# How a momentum mesh finds a phase boundary

The Haldane model describes non-interacting electrons on a honeycomb lattice. Its lower band carries an integer, the Chern number: 1 while the energy offset $M$ between the two sublattices is just below $M_0$, and 0 above it. At $M_0$ the energy gap closes at one momentum, K. A computer samples momentum on an $N\times N$ mesh starting at zero, finds a phase $F$ between $-\pi$ and $\pi$ for each small mesh cell (plaquette), adds them all and divides by $2\pi$. The result is $C_{lat}$.

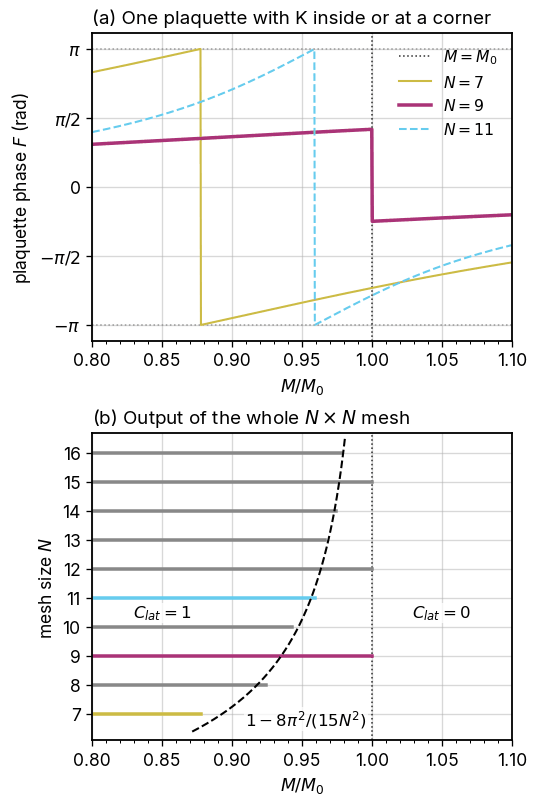

## What is drawn

Both panels run from $M/M_0=0.80$ to 1.10, with a dotted vertical line at 1.

Panel (a) follows one plaquette at K. The yellow ($N=7$) and dashed light-blue ($N=11$) curves rise to $\pi$, drop vertically to $-\pi$ and rise again. Yellow drops near 0.88, blue near 0.96. The thick magenta curve ($N=9$) climbs gently to about 1.3, falls to about $-0.8$ exactly at the dotted line, then climbs again.

Panel (b) has a horizontal bar for each $N$ from 7 to 16, covering the range where $C_{lat}=1$. The bars for 9, 12 and 15 reach the dotted line. The others stop early, close to a dashed curve that bends towards the line as $N$ grows.

## What it means

For yellow and blue, K lies inside the plaquette. Since $\pi$ and $-\pi$ are the same angle, nothing sudden happens to the electrons at the drop. Yet the sum loses $2\pi$, so $C_{lat}$ falls by one, too early.

When 3 divides $N$, K is a mesh point. The state there really does switch sublattice at $M_0$. Magenta's drop, $1.3+0.8=2.1$, is a third of $2\pi$; the other plaquettes sharing K supply the rest.

Follow 0.95 upwards in panel (b): every bar ending before it marks a mesh that returns a wrong, but perfect, integer. By the dashed law, a 1% error needs $N\approx\sqrt{5.26/0.01}\approx23$. Choosing $N=9$ removes the error altogether.